## Density error from interpolating the potential to a new mesh

### Problem

A one-dimensional model of a depleted n-type Ge detector has been solved on a coarse mesh. The solution is moved to a finer mesh, which has a new node at the midpoint of each old cell. The potential at the new node comes from linear interpolation.

**Data for one old cell, $0\le x\le h$**

- temperature $T$ = 77 K
- uniform donor density $N$ = 10¹¹ cm$^{-3}$, fully ionised
- cell width $h$ = 20 µm
- electric field at the left node $F_0$ = 20 V/cm, pointing to $+x$
- electron density at the left node $n_0$ = 10⁶ cm$^{-3}$
- relative permittivity $\varepsilon_r$ = 16.2 (compiled 300 K value, Ioffe Institute); the model assumes the same value at 77 K
- constants: $k_B/q$ = 0.08617 mV/K, $q/\varepsilon_0$ = 1.810 × 10⁻⁶ V cm

**Premises**

- The space charge is $+qN$; mobile charge is left out of Poisson's equation.
- Electrons obey Boltzmann statistics.
- The electron quasi-Fermi potential $\varphi_n$ is constant in the cell and is unchanged by the transfer.
- The old nodal potentials lie on the continuous solution of Poisson's equation.

**Find**

1. the factor by which interpolation multiplies the midpoint electron density;
2. the midpoint potential and density, correct and interpolated;
3. the widest old cell for which the density error stays within 5 % at every point of the cell, and the number of equal cells needed in place of the given one;
4. a correction that removes the error at the new node.

### Solution

**Conventions.** $q>0$; $\phi$ is the electrostatic potential, with $\phi(0)=0$; $F=-d\phi/dx$; $\varepsilon=\varepsilon_r\varepsilon_0$. The electron density is

$$n=n_i\exp\!\left[\frac{q(\phi-\varphi_n)}{k_BT}\right].$$

#### 1. The factor

Poisson's equation with charge density $+qN$:

$$\frac{d^2\phi}{dx^2}=-\frac{qN}{\varepsilon}.$$

Integrate twice from the left node:

$$\phi(x)=-F_0x-\frac{qN}{2\varepsilon}x^2 .$$

The straight line through the two nodal values is

$$\phi_{\rm lin}(x)=\frac{x}{h}\,\phi(h)=-F_0x-\frac{qN}{2\varepsilon}hx .$$

Subtract. The field term cancels:

$$\phi_{\rm lin}(x)-\phi(x)=-\frac{qN}{2\varepsilon}\,x(h-x).$$

The potential is concave, so the chord lies below it. At $x=h/2$,

$$\phi_{\rm lin}-\phi=-\frac{qNh^2}{8\varepsilon}.$$

At fixed $\varphi_n$ the density ratio depends on this difference alone:

$$\frac{n_{\rm lin}}{n}=\exp\!\left[\frac{q(\phi_{\rm lin}-\phi)}{k_BT}\right].$$

Define the Debye length of the doping,

$$L^2=\frac{\varepsilon k_BT}{q^2N}=\frac{k_BT/q}{qN/\varepsilon}.$$

Then

$$\boxed{\left.\frac{n_{\rm lin}}{n}\right|_{x=h/2}=\exp\!\left(-\frac{h^2}{8L^2}\right)}$$

Neither $F_0$ nor $n_0$ enters.

**Numbers.**

- Thermal voltage: $k_BT/q$ = 6.64 mV.
- Curvature: $qN/\varepsilon$ = 1.12 × 10⁴ V/cm$^2$.
- Their quotient has the unit V/(V/cm$^2$) = cm$^2$. Its root is $L$ = 7.71 µm.
- Exponent: $h^2/(8L^2)$ = 0.842, a pure number.
- Factor: $n_{\rm lin}/n$ = 0.431.

Interpolation removes 56.9 % of the midpoint electron density.

#### 2. Potential and density at the midpoint

Correct potential:

$$\phi(h/2)=-\frac{F_0h}{2}-\frac{qNh^2}{8\varepsilon}.$$

The field term is −20 mV and the curvature term is −5.58 mV.

Right node:

$$\phi(h)=-F_0h-\frac{qNh^2}{2\varepsilon},$$

which is −62.3 mV. The interpolated midpoint potential is half of this.

Since $\varphi_n$ is constant, each density follows from $n=n_0\exp(q\phi/k_BT)$.

| Midpoint quantity | Correct | Interpolated |
|---|---:|---:|
| potential (mV) | −25.6 | −31.2 |
| electron density (cm$^{-3}$) | 2.12 × 10⁴ | 9120 |

The ratio of the two densities is 0.431, which agrees with part 1.

A second check uses the nodal densities. A linear potential at constant $\varphi_n$ makes $\ln n$ linear, so the interpolated midpoint density is the geometric mean $\sqrt{n_0n_h}$. With $n_h$ = 83.1 cm$^{-3}$ at the right node, this mean is 9120 cm$^{-3}$.

**Electron charge.** The potential falls throughout the cell, so $n\le n_0$ there. The ratio $n_0/N$ = 1.00 × 10⁻⁵ bounds the electron charge relative to the donor charge.

#### 3. Cell width for a given tolerance

At a general point of the cell,

$$\frac{n_{\rm lin}}{n}=\exp\!\left[-\frac{x(h-x)}{2L^2}\right],\qquad x(h-x)=\frac{h^2}{4}-\left(x-\frac h2\right)^2 .$$

The exponent is largest in magnitude at the midpoint. A bound there therefore holds in the whole cell.

Let $\delta$ be the permitted fractional loss of density. Require

$$1-\exp\!\left(-\frac{h^2}{8L^2}\right)\le\delta .$$

Solve for $h$:

$$h\le h_{\max}=L\sqrt{8\ln\frac{1}{1-\delta}} .$$

For $\delta$ = 5 %, $h_{\max}$ = 4.94 µm.

The number of equal cells is the smallest integer not below $h/h_{\max}$ = 4.05, which is 5. Each is 4 µm wide. If the problem is solved again on these cells and then interpolated, the midpoint loss is 3.31 %.

The order matters: the width in the formula is that of the mesh on which the potential was **solved**. Adding more interpolated nodes to the original cell leaves the chord, and hence the error at its midpoint, unchanged.

The fractional loss of midpoint electron density, $1-n_{\rm lin}/n$, is plotted against the width $h$ of the old cell, with $T$ = 77 K, $N$ = 10¹¹ cm$^{-3}$ and $\varepsilon_r$ = 16.2 held fixed. The curve meets the 5 % tolerance at $h_{\max}$ = 4.94 µm and climbs to 56.9 % at the given width of 20 µm.

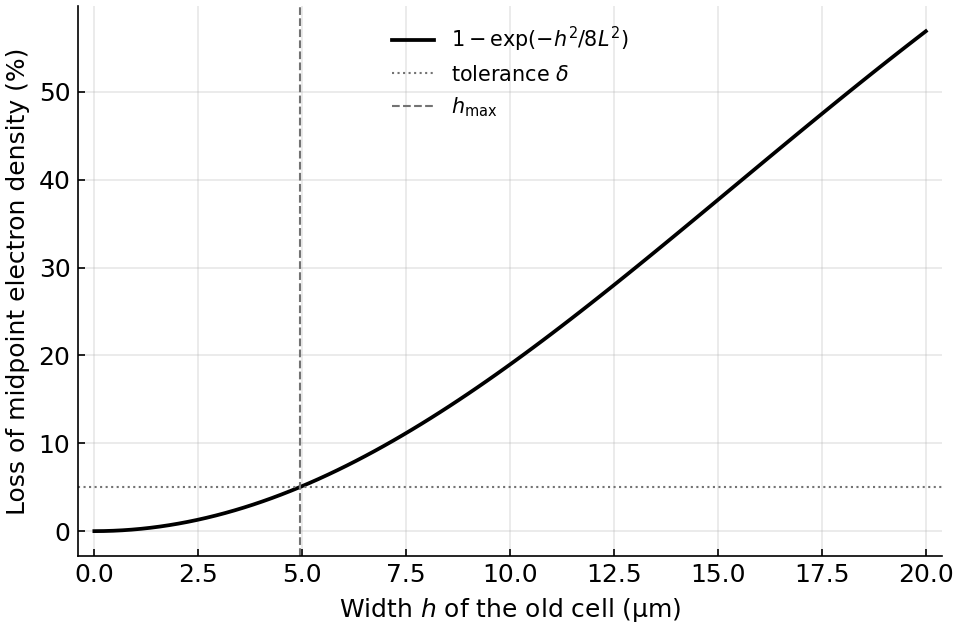

#### 4. Correction

Restore the missing curvature term at the new node:

$$\phi_{\rm new}=\frac{\phi(0)+\phi(h)}{2}+\frac{qNh^2}{8\varepsilon}.$$

Here the added term is 5.58 mV. It raises the potential from −31.2 mV to −25.6 mV, the correct value in the table.

The same value follows from the discretised Poisson equation at the new node, whose neighbours are at distance $h/2$:

$$\frac{\phi(0)-2\phi_{\rm new}+\phi(h)}{(h/2)^2}=-\frac{qN}{\varepsilon}.$$

With plain linear interpolation the left side is zero: the new node would carry no space charge. One local Poisson solve, with the old nodal values held fixed, removes the density error at the new node under the stated premises.

### Result

For the model detector cell, $L$ = 7.71 µm and $h$ = 20 µm give a midpoint density factor of 0.431. A 5 % tolerance at every point of the cell requires $h\le$ 4.94 µm on the old mesh. The correction $+qNh^2/(8\varepsilon)$ removes the error at the new midpoint node.